# Counting holes with a Hall measurement

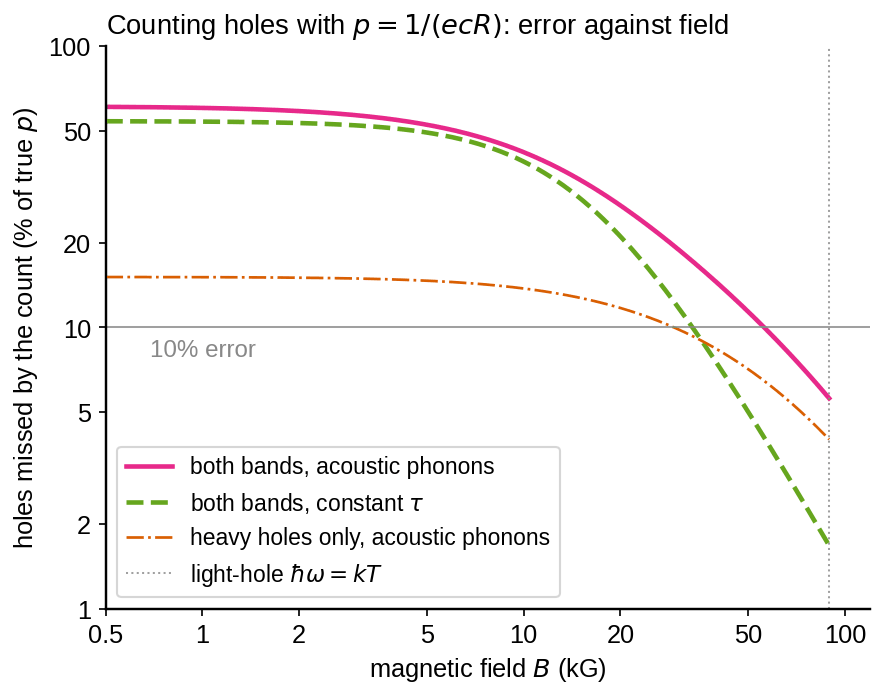

**What is drawn.** The graph shows how badly a Hall measurement undercounts the holes in a model of p-type germanium at 300 K. The horizontal axis is the magnetic field $B$, from 0.5 to just over 100 kG (10 kG is 1 tesla). The vertical axis is the percentage of holes missed, from 1 to 100. Both are logarithmic.

Three curves start flat on the left and bend downwards.

- The solid magenta curve includes heavy and light holes, scattered by acoustic phonons. It is highest throughout, starting near 61% and ending between 5 and 6%.
- The dashed green curve has the same two bands, but one fixed scattering time $\tau$. It starts near 54%, falls most steeply and ends lowest.
- The dash-dotted orange curve keeps only heavy holes, with acoustic phonons. It starts near 15%, sinks gently, and crosses the green curve just below a grey horizontal line marking 10% error.

All three stop at a dotted vertical line near 90 kG.

**How the count works.** A current flows across the field, and the sideways voltage gives the Hall coefficient $R$. The density is then taken as $p=1/(ecR)$, with $e$ the hole's charge and $c$ the speed of light. In strong field this is right: every hole drifts at the same speed, set by the electric and magnetic fields, whatever its mobility. In weak field, each hole's contribution to the Hall signal grows as its mobility squared. Light holes are only 4% of the total, but are eight times as mobile, so each weighs 64 times as much as a heavy one. $R$ comes out too large and the count too small.

**What the settings do.** At the left edge, the two causes of error multiply. Different bands alone (green) leave 46% of the holes counted; energy-dependent scattering alone (orange) leaves 85%. Together they leave $0.46\times0.85\approx0.39$, which is the magenta curve's 61% missed.

Raising the field removes the errors at different rates. "Strong" means that mobility times $B/c$ exceeds 1. Light holes get there at about 8 kG, where the two-band curves are bending down; heavy holes need about 67 kG. That is why the orange curve falls so late, and why at the right edge a sample with heavy holes alone would still show about seven tenths of the magenta error.

To choose a field for a 10% count, follow the grey line to the magenta curve. The green curve meets that line much earlier, so assuming a fixed $\tau$ would make you stop at too low a field.

**How far to trust it.** At the dotted line, the light holes' cyclotron energy $\hbar\omega$ equals the thermal energy $kT$, so the classical calculation is already strained as that line is approached. The bands are also idealised as spherical and parabolic. Real germanium's bands are not, which lowers the weak-field error, so the percentages illustrate the method rather than calibrate a real sample.